## NILS of a two-beam image at any printed width

The normalized image log-slope (NILS) of a feature is its printed width times the magnitude of the logarithmic slope of the intensity at its edge. For a grating imaged by two beams it follows in closed form from the image contrast $C$, the pitch $p$ and the printed width $w$. The derivation starts at the mask, so that $C$ is fixed by the mask opening, and it keeps the mask opening $s$ distinct from the printed width $w$.

### Premises and conventions

1. **Coordinates.** All lateral lengths are given at wafer scale, with the reduction of the lens divided out. The $x$ axis runs across the lines, $y$ along them, and $z$ along the optical axis. The medium above the wafer has refractive index 1, and the image is evaluated in that medium.
2. **Mask.** The mask is a thin, infinitely extended binary grating of period $p$. Its amplitude transmission $t(x)$ is 1 in clear spaces of width $s$, with $0<s<p$, and 0 in the opaque lines. One space is centred on $x=0$. The field behind the mask is $t(x)$ times the incident field, for every angle of incidence used.
3. **Illumination.** A monochromatic plane wave of vacuum wavelength $\lambda$ arrives tilted in the $x$–$z$ plane. On the wafer scale its lateral phase factor is $e^{-i\pi x/p}$, which corresponds to the direction sine $-\lambda/(2p)$. Its electric field points along $y$.
4. **Lens.** The lens is free of aberrations. It passes waves whose direction sine has a magnitude up to the numerical aperture $\mathrm{NA}$ and blocks the others. Its amplitude factor is the same for direction sines of equal magnitude and opposite sign.
5. **Intensity and printing.** The intensity is $I=|E|^2$, with constant factors dropped. A point belongs to the printed space if the product of exposure dose $D$ and intensity $I$ exceeds a fixed value $K$.

### From the mask to two beams

The periodic transmission has the Fourier series

$$t(x)=\sum_{m=-\infty}^{\infty}a_m\,e^{2\pi i m x/p},\qquad a_m=\frac1p\int_{-s/2}^{s/2}e^{-2\pi i m x/p}\,dx .$$

For $m=0$ the integrand is 1. For $m=1$ the odd part of the integrand drops out and the cosine remains. Hence

$$a_0=\frac sp,\qquad a_1=\frac1p\int_{-s/2}^{s/2}\cos\frac{2\pi x}{p}\,dx=\frac{1}{\pi}\sin\frac{\pi s}{p}.$$

Both amplitudes are real and positive for $0<s<p$.

Multiplication by the tilted incident wave shifts every order by the same lateral wave number. Order $m$ leaves with the lateral phase factor

$$e^{2\pi i m x/p}\,e^{-i\pi x/p}=e^{i(2m-1)\pi x/p},$$

and therefore with the direction sine

$$\sin\theta_m=(2m-1)\frac{\lambda}{2p}.$$

Orders 0 and 1 have the direction sines $-\lambda/(2p)$ and $+\lambda/(2p)$. The next ones, orders $-1$ and 2, have direction sines of magnitude $3\lambda/(2p)$, and all further orders have larger magnitudes. Two beams form the image if

$$\frac{\lambda}{2p}\le \mathrm{NA}<\frac{3\lambda}{2p}. \tag{1}$$

### The two-beam intensity

The two transmitted beams have lateral wave numbers of equal magnitude, $\pi/p$. Their axial wave numbers are therefore equal as well:

$$k_z=\sqrt{\left(\frac{2\pi}{\lambda}\right)^2-\left(\frac{\pi}{p}\right)^2}.$$

By premise 4 the lens gives both the same amplitude factor, called $A$. Both electric fields point along $y$, so they add as scalars:

$$E(x,z)=A\,e^{ik_z z}\left[a_0e^{-i\pi x/p}+a_1e^{i\pi x/p}\right].$$

The common axial factor has magnitude 1. Multiplying the bracket by its complex conjugate gives

$$I(x)=|A|^2\left[a_0^2+a_1^2+a_0a_1\left(e^{2\pi i x/p}+e^{-2\pi i x/p}\right)\right].$$

The two exponentials sum to $2\cos(2\pi x/p)$. With the mean intensity taken out as a factor,

$$I(x)=I_0\left[1+C\cos\frac{2\pi x}{p}\right],\qquad I_0=|A|^2(a_0^2+a_1^2),\qquad C=\frac{2a_0a_1}{a_0^2+a_1^2}. \tag{2}$$

The intensity does not depend on $z$, so under these premises neither the contrast nor the NILS changes with focus.

The constant $C$ is the contrast $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$, because the extreme intensities are $I_0(1+C)$ and $I_0(1-C)$. From $(a_0-a_1)^2\ge0$ it follows that $C\le1$, with equality for $a_0=a_1$. Equality would require $\sin(\pi s/p)=\pi s/p$, which has no solution with $s>0$. The binary mask therefore has $0<C<1$.

**Two poles.** Let a second source point of the opposite tilt be added, incoherent with the first. It sends orders 0 and $-1$ through the lens. Since $t(x)$ is even, $a_{-1}=a_1$, and the bracket in the field becomes $a_0e^{i\pi x/p}+a_1e^{-i\pi x/p}$. Its squared magnitude is the same as before. The intensities of the two source points add, so $I_0$ changes while $C$ does not. The results below hold for one pole and for such a symmetric pair.

### The printed edge

The derivative of the intensity is

$$\frac{dI}{dx}=-\frac{2\pi}{p}\,I_0C\sin\frac{2\pi x}{p}. \tag{3}$$

It is negative for $0<x<p/2$, so the intensity falls steadily from the centre of the bright space to the centre of the dark line. It is also even in $x$. A threshold $K/D$ between $I_0(1-C)$ and $I_0(1+C)$ is therefore crossed at one pair of points $x=\pm w/2$ in each period, and the space prints with a width $w$ between 0 and $p$. The edge condition is

$$D\,I_0\left[1+C\cos\frac{\pi w}{p}\right]=K. \tag{4}$$

The bracket is positive because $C<1$. For any mask opening $s$, which enters through $I_0$ and $C$, the dose can therefore be chosen to print any width $w$ between 0 and $p$.

### The normalized image log-slope

For the bright space the definition reads

$$\mathrm{NILS}=w\left|\frac{d\ln I}{dx}\right|_{x=w/2}=-\,w\,\frac{1}{I(w/2)}\left.\frac{dI}{dx}\right|_{x=w/2}.$$

The minus sign replaces the magnitude bars because the slope at the right-hand edge is negative. At $x=w/2$ the argument $2\pi x/p$ equals $\pi w/p$. Equations (2) and (3) then give

$$I(w/2)=I_0\left[1+C\cos\frac{\pi w}{p}\right],\qquad \left.\frac{dI}{dx}\right|_{x=w/2}=-\frac{2\pi}{p}I_0C\sin\frac{\pi w}{p}.$$

The mean intensity cancels in the quotient, and the result is

$$\boxed{\;\mathrm{NILS}(w)=\frac{2\pi w}{p}\,\frac{C\sin(\pi w/p)}{1+C\cos(\pi w/p)}\;},\qquad 0<w<p. \tag{5}$$

The denominator is at least $1-C$ and hence positive.

**Equal printed lines and spaces.** For $w=p/2$ the prefactor is $\pi$, the sine is 1 and the cosine is 0, so that

$$\mathrm{NILS}(p/2)=\pi C. \tag{6}$$

The condition concerns the printed width. The mask opening may differ from $p/2$, and then $C$ takes the value that equation (2) assigns to that opening. If the mask opening is also $p/2$, then $a_0=1/2$ and $a_1=1/\pi$, and

$$C=\frac{1/\pi}{1/4+1/\pi^2}=\frac{4\pi}{\pi^2+4}. \tag{7}$$

**The dark line.** The line between two spaces has the width $p-w$ and shares its edges with them. Its log-slope has the same magnitude, so its NILS is $(p-w)/w$ times expression (5). The two values coincide at $w=p/2$.

### How the NILS depends on the printed width

Let $u=\pi w/p$, so that $0<u<\pi$ and

$$\mathrm{NILS}=2C\,u\,g(u),\qquad g(u)=\frac{\sin u}{1+C\cos u}.$$

The quotient rule gives

$$g'(u)=\frac{\cos u\,(1+C\cos u)+C\sin^2u}{(1+C\cos u)^2}=\frac{C+\cos u}{(1+C\cos u)^2}. \tag{8}$$

This is positive as long as $\cos u>-C$. Both $u$ and $g$ then increase, and so does their product. At fixed contrast, the NILS of the space therefore rises with its printed width throughout

$$0<w\le w_*,\qquad w_*=\frac p\pi\arccos(-C). \tag{9}$$

Since $\arccos(-C)>\pi/2$ for $C>0$, this range contains $w=p/2$ and extends beyond it.

Two limits complete the picture. For small $w$ the sine may be replaced by its argument and the cosine by 1, which gives the leading term

$$\mathrm{NILS}\to\frac{2\pi^2C}{1+C}\,\frac{w^2}{p^2}.$$

For $w\to p$ the sine vanishes while the denominator tends to $1-C>0$, so the NILS tends to 0. The largest NILS is therefore reached at a width between $w_*$ and $p$.

The NILS rises through the half-pitch, peaks slightly beyond $w_*$ and then falls steeply to 0 as the printed width approaches the pitch. The curve shows equation (5) against $w/p$ for a mask opening held at $s=p/2$, which fixes the contrast at $C=$ 0.906.

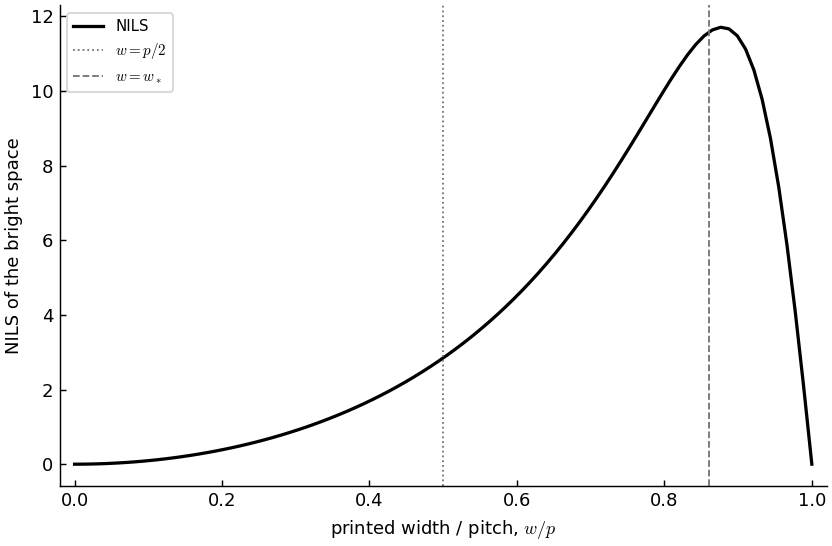

The relative rate of change at the half-pitch follows from $\ln\mathrm{NILS}=\ln(2C)+\ln u+\ln g$. At $u=\pi/2$ one has $g=1$ and $g'=C$, hence

$$\left.\frac{d\ln\mathrm{NILS}}{d\ln w}\right|_{w=p/2}=1+\frac{\pi C}{2}. \tag{10}$$

The 1 comes from the width in the definition. The second term comes from the log-slope, which grows because the edge moves to a lower intensity.

### Consequence for the dose

The NILS determines how the printed width responds to the dose. The logarithm of the edge condition (4) is

$$\ln D+\ln I(w/2)=\ln K.$$

Differentiation at fixed $K$, with the edge position moving by $dw/2$, gives

$$d\ln D=-\left.\frac{d\ln I}{dx}\right|_{w/2}\frac{dw}{2}=\frac{\mathrm{NILS}}{2}\,\frac{dw}{w}.$$

Therefore

$$\frac{d\ln w}{d\ln D}=\frac{2}{\mathrm{NILS}}. \tag{11}$$

A larger dose widens the bright space, and a larger NILS reduces the relative change of width for a given relative change of dose.

For a finite change of dose the width follows from the edge condition itself. If a dose $D$ prints the width $w$, the dose $(1+\delta)D$ prints the width

$$w'=\frac p\pi\arccos\left\{\frac1C\left[\frac{1+C\cos(\pi w/p)}{1+\delta}-1\right]\right\}, \tag{12}$$

provided that the argument of the arccosine lies between $-1$ and 1. Expanding $w'$ to first order in $\delta$ gives $w'-w=2w\delta/\mathrm{NILS}$, in agreement with equation (11).

### Numerical illustration

An i-line exposure at the wavelength 365 nm uses a lens of numerical aperture 0.6 and a grating of pitch 400 nm. The mask opening is 200 nm at wafer scale, half the pitch. The dose is chosen so that the bright space prints at 220 nm.

**Number of beams.** Under axial illumination the first orders would have direction sines of magnitude $\lambda/p=$ 0.912. This exceeds the numerical aperture, so the zeroth order alone would pass and the image would have no modulation. With the symmetric tilt, orders 0 and 1 have direction sines of magnitude $\lambda/(2p)=$ 0.456, which lies inside the aperture. The next orders would need 1.37, which lies outside. Condition (1) is met.

**Contrast.** The order amplitudes are $a_0=$ 0.500 and $a_1=$ 0.318. Equation (2) gives $C=$ 0.906, in agreement with equation (7).

**Edge intensity and NILS.** The relative edge intensity is $I(w/2)/I_0=1+C\cos(\pi w/p)$, and equation (5) gives the NILS. The second row of the table holds for the same mask printed at equal lines and spaces.

| Printed space (nm) | $I(w/2)/I_0$ | NILS |
|---|---|---|
| 220 | 0.858 | 3.60 |
| 200 | 1 | 2.85 |

By equation (4) the dose is inversely proportional to the edge intensity. Printing the wider space takes 1.17 times the dose that prints equal lines and spaces. The NILS of the space is larger by the factor 1.27. This agrees with the rise derived above, since the printed width lies below $w_*=$ 344 nm.

**Dose response.** If the dose rises by 1 %, equation (11) predicts to first order that the space widens by 1.22 nm. The finite expression (12) gives 1.21 nm. The difference comes from the higher powers of the dose change that the first-order formula omits.

For this two-beam image, the bright space printed at 220 nm has a NILS of **3.60**.